Dear colleague,

In the model treated here, the crack front in a striped bond takes a shape fixed by two quantities, the toughness contrast and the stripe period. The derivation below is first order in the contrast and gives the shape, its sign and the load at which the front moves.

\textbf{Premises and conventions.} The bond plane is $y=0$. The crack runs in the $+x$ direction, $z$ points along the mean front, and the crack occupies $x<a(z)$ of the bond plane. I assume the following.

\begin{enumerate}
\item Both sides are the same isotropic, linear elastic glass with shear modulus $\mu$ and Poisson ratio $\nu$, and each fills a half-space. The monolayer has no thickness and no compliance, so there is no elastic mismatch.
\item The crack faces are free of traction, and the remote load is symmetric about $y=0$. A straight front has the stress intensity factor $K_0>0$ and the energy release rate $G_0$, both independent of its position in $x$. Its field is the square-root field of a half-plane crack, and bending the front leaves the remote field unchanged.
\item The stripes run along $x$, and the toughness is
\begin{equation}
\Gamma(z)=\Gamma_0\,[1+c\cos(qz)],\qquad q>0,\quad |c|\ll 1 .
\label{eq:tough}
\end{equation}
\item The front moves quasi-statically with $G(z)=\Gamma(z)$ at each of its points. Its shape has the period $2\pi/q$ of the stripes and tends to a straight line as $c\to0$.
\end{enumerate}

\textbf{Step 1: one harmonic function.} By symmetry it suffices to treat $y>0$, with zero shear traction on $y=0$. Let $\varphi$ be harmonic there, let subscripts on $\varphi$ denote derivatives, and set
\begin{equation}
\begin{aligned}
2\mu u_x&=(1-2\nu)\varphi_x+y\varphi_{xy},\\
2\mu u_z&=(1-2\nu)\varphi_z+y\varphi_{zy},\\
2\mu u_y&=-2(1-\nu)\varphi_y+y\varphi_{yy}.
\end{aligned}
\label{eq:disp}
\end{equation}
Since $\varphi_{xx}+\varphi_{zz}=-\varphi_{yy}$, the divergence is $2\mu\nabla\!\cdot\!\mathbf u=-2(1-2\nu)\varphi_{yy}$. The terms with the factor $y$ give $2\mu\nabla^2\mathbf u=2\nabla\varphi_{yy}$. Hence
\begin{equation}
\nabla^2\mathbf u+\frac{1}{1-2\nu}\nabla(\nabla\!\cdot\!\mathbf u)=0 ,
\end{equation}
which is the equilibrium equation without body force. Hooke's law then yields
\begin{equation}
\sigma_{yy}=-\varphi_{yy}+y\varphi_{yyy},\qquad
\sigma_{xy}=y\varphi_{xyy},\qquad
\sigma_{zy}=y\varphi_{zyy}.
\end{equation}
Both shear tractions vanish on $y=0$, as required. With the harmonic function $f=-\varphi_y$, the surface values are
\begin{equation}
u_y=\frac{1-\nu}{\mu}\,f,\qquad \sigma_{yy}=\frac{\partial f}{\partial y}\qquad (y=0).
\label{eq:surface}
\end{equation}
A half-space with zero shear traction and a given normal surface displacement has one decaying solution. The form (\ref{eq:disp}) therefore covers the change of field that bending causes. Symmetry demands $u_y=0$ ahead of the front, and the crack face carries no traction, so
\begin{equation}
f=0\ \ (x>a(z)),\qquad \frac{\partial f}{\partial y}=0\ \ (x<a(z))\qquad\text{on } y=0 .
\label{eq:bc}
\end{equation}

\textbf{Step 2: the straight front.} Put the front at $x=0$ and use $x=r\cos\theta$, $y=r\sin\theta$, $0\le\theta\le\pi$. The field is
\begin{equation}
f_0=\sqrt{\frac{2}{\pi}}\,K_0\,\sqrt r\,\sin\frac{\theta}{2}
=\sqrt{\frac{2}{\pi}}\,K_0\,\mathrm{Im}\sqrt{x+iy}.
\label{eq:f0}
\end{equation}
As the imaginary part of an analytic function it is harmonic. It vanishes at $\theta=0$, and its $\theta$-derivative vanishes at $\theta=\pi$, so (\ref{eq:bc}) holds. At a distance $s$ ahead of the front (\ref{eq:surface}) gives $\sigma_{yy}=K_0/\sqrt{2\pi s}$, which is the definition of the stress intensity factor. At a distance $s$ behind it the upper face has moved by $u_y=\frac{1-\nu}{\mu}K_0\sqrt{2s/\pi}$.

The energy release rate follows from Irwin's closure work. Closing a strip of width $\delta$ takes half the product of stress and displacement on each of two faces:
\begin{equation}
G_0=\lim_{\delta\to0}\frac1\delta\int_0^\delta \sigma_{yy}(s)\,u_y(\delta-s)\,ds
=\frac{(1-\nu)K_0^2}{\pi\mu}\int_0^1\!\sqrt{\frac{1-t}{t}}\,dt
=\frac{1-\nu}{2\mu}K_0^2 ,
\label{eq:irwin}
\end{equation}
where $t=s/\delta$ and the last integral equals $\pi/2$. The same relation links $G(z)$ and $K(z)$ at each point of a smooth curved front, since the leading field near such a point is that of a straight front.

\textbf{Step 3: a front with one harmonic.} Let $a(z)=A\cos(kz)$ with $k>0$. Hold a point off the front fixed and define $f_1=\partial f/\partial A$ at $A=0$. Then $f_1$ is harmonic. For small enough $A$ a given point of the plane with $x\neq0$ stays on its side of the front, so $f_1$ obeys (\ref{eq:bc}) with $a=0$. Far from the front it decays, by premise 2.

Its behaviour near the front follows from the local form
\begin{equation}
f=\sqrt{\frac{2}{\pi}}\,K(z)\,\mathrm{Im}\sqrt{x-a(z)+iy}+\dots
\label{eq:local}
\end{equation}
The tilt of the front changes the normal distance by a factor that differs from 1 at order $A^2$. The omitted terms scale as the distance to the power $3/2$ and vanish at $A=0$, because (\ref{eq:f0}) has no such terms. Differentiation with respect to $A$ therefore gives
\begin{equation}
f_1=\sqrt{\frac{2}{\pi}}\left[\frac{K_0\cos(kz)}{2\sqrt r}
+\frac{\partial K}{\partial A}\sqrt r\right]\sin\frac{\theta}{2}+O(r^{3/2}),
\label{eq:near}
\end{equation}
where I used $-\mathrm{Im}\,[1/(2\sqrt{x+iy})]=\sin(\theta/2)/(2\sqrt r)$.

The straight-front problem is unchanged by translation and reflection in $z$, so its linear response to $\cos(kz)$ is proportional to $\cos(kz)$. Write
\begin{equation}
f_1=\sqrt{\frac{2}{\pi}}\,\frac{K_0}{2}\cos(kz)\,g(r,\theta),\qquad
\frac{\partial^2 g}{\partial r^2}+\frac1r\frac{\partial g}{\partial r}+\frac1{r^2}\frac{\partial^2 g}{\partial\theta^2}=k^2g .
\end{equation}
The boundary conditions select the angular functions $\sin[(n+\tfrac12)\theta]$ with $n=0,1,2,\dots$ Their radial factors are modified Bessel functions of order $n+\tfrac12$ and argument $kr$. Those of the first kind grow at large $r$ and drop out. Those of the second kind behave as $r^{-n-1/2}$ at small $r$, and (\ref{eq:near}) admits no singularity stronger than $r^{-1/2}$, so $n=0$ remains. Its radial factor is proportional to $e^{-kr}/\sqrt r$, and the first term of (\ref{eq:near}) fixes the coefficient:
\begin{equation}
g=\frac{e^{-kr}}{\sqrt r}\sin\frac{\theta}{2}
=\left(\frac1{\sqrt r}-k\sqrt r+O(r^{3/2})\right)\sin\frac{\theta}{2}.
\label{eq:g}
\end{equation}
Comparing the coefficients of $\sqrt r$ in (\ref{eq:near}) and (\ref{eq:g}) gives $\partial K/\partial A=-\tfrac12 kK_0\cos(kz)$. To first order in $A$,
\begin{equation}
K(z)=K_0\left[1-\tfrac12 k\,a(z)\right],\qquad
G(z)=G_0\left[1-k\,a(z)\right],
\label{eq:G}
\end{equation}
the second relation following from (\ref{eq:irwin}) with $(1-\tfrac12ka)^2=1-ka+O(A^2)$. A part of the front that runs ahead has a reduced driving force, and a part that lags has an increased one.

\textbf{Step 4: balance with the toughness.} A front with the period of the stripes has the Fourier series
\begin{equation}
a(z)=a_0+\sum_{n\ge1}\left[A_n\cos(nqz)+B_n\sin(nqz)\right].
\end{equation}
The constant $a_0$ shifts the whole front and leaves $G$ unchanged by premise 2. A sine is a shifted cosine, so (\ref{eq:G}) applies to each term with $k=nq$, and first-order changes add. The condition $G(z)=\Gamma(z)$ becomes
\begin{equation}
G_0\Big\{1-\sum_{n\ge1}nq\left[A_n\cos(nqz)+B_n\sin(nqz)\right]\Big\}
=\Gamma_0\left[1+c\cos(qz)\right].
\label{eq:balance}
\end{equation}
Averaging over one period removes every oscillating term and leaves $G_0=\Gamma_0$. The coefficient of $\cos(qz)$ then gives $-qA_1=c$, and the remaining coefficients vanish. Hence, to first order in $c$,
\begin{equation}
\boxed{\,a(z)=a_0-\frac{c}{q}\cos(qz),\qquad
\frac{q}{2\pi}\int_0^{2\pi/q}G(z)\,dz=G_0=\Gamma_0\,}
\label{eq:result}
\end{equation}

The front lags where the bond is tough and leads where it is weak. The lag raises the local driving force to the higher toughness, while the mean driving force stays at $\Gamma_0$. The slope is $da/dz=c\sin(qz)$, so its magnitude is at most $|c|$, and a small contrast implies a small slope. With the stripe period $\lambda=2\pi/q$, the distance in $x$ between the leading and trailing points is
\begin{equation}
\Delta=\frac{2|c|}{q}=\frac{|c|\,\lambda}{\pi}.
\label{eq:ptp}
\end{equation}
The elastic constants have cancelled. Within these premises you can thus read the contrast from an image of the front as $|c|=\pi\Delta/\lambda$, without knowing the modulus or the load.

\textbf{Illustration: hydrophobic stripes in a glass--glass bond.} Take a model bond in which bare stripes alternate with stripes carrying a hydrophobic monolayer, with a period $\lambda=100$~$\mu$m. I assume that the toughness follows (\ref{eq:tough}), with a maximum $\Gamma_b=1.1$~J/m$^2$ at the centre of each bare stripe and a minimum $\Gamma_m=0.9$~J/m$^2$ at the centre of each monolayer stripe; both values are assumed. With $z=0$ at the centre of a bare stripe,
\begin{equation}
\Gamma_0=\frac{\Gamma_b+\Gamma_m}{2},\qquad
c=\frac{\Gamma_b-\Gamma_m}{\Gamma_b+\Gamma_m}.
\end{equation}
This gives $\Gamma_0=1$~J/m$^2$ and $c=0.100$. The length $1/q$, over which the factor $e^{-qr}$ in the disturbance of the field falls by a factor $e$, is 15.9~$\mu$m.

By (\ref{eq:result}) the front at the centre of a bare stripe lies 1.59~$\mu$m behind its mean position, and at the centre of a monolayer stripe it lies the same distance ahead. The total bow from (\ref{eq:ptp}) is $\Delta=3.18$~$\mu$m. The model front moves when the remote load supplies $G_0=1$~J/m$^2$. At the centre of the bare stripe the lag raises the local value to $G_0(1+c)=1.10$~J/m$^2$, which equals the assumed $\Gamma_b$.

The position $z$ along the mean front runs over two stripe periods in the plot of $a(z)-a_0$, with the period fixed at $\lambda=100$~$\mu$m and the contrast at $c=0.100$. The front lags most at the centre of the bare stripe and leads most at the centre of the monolayer stripe.

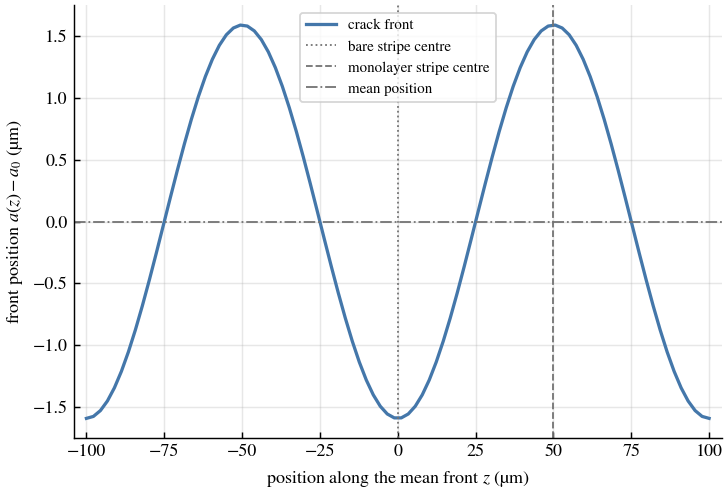

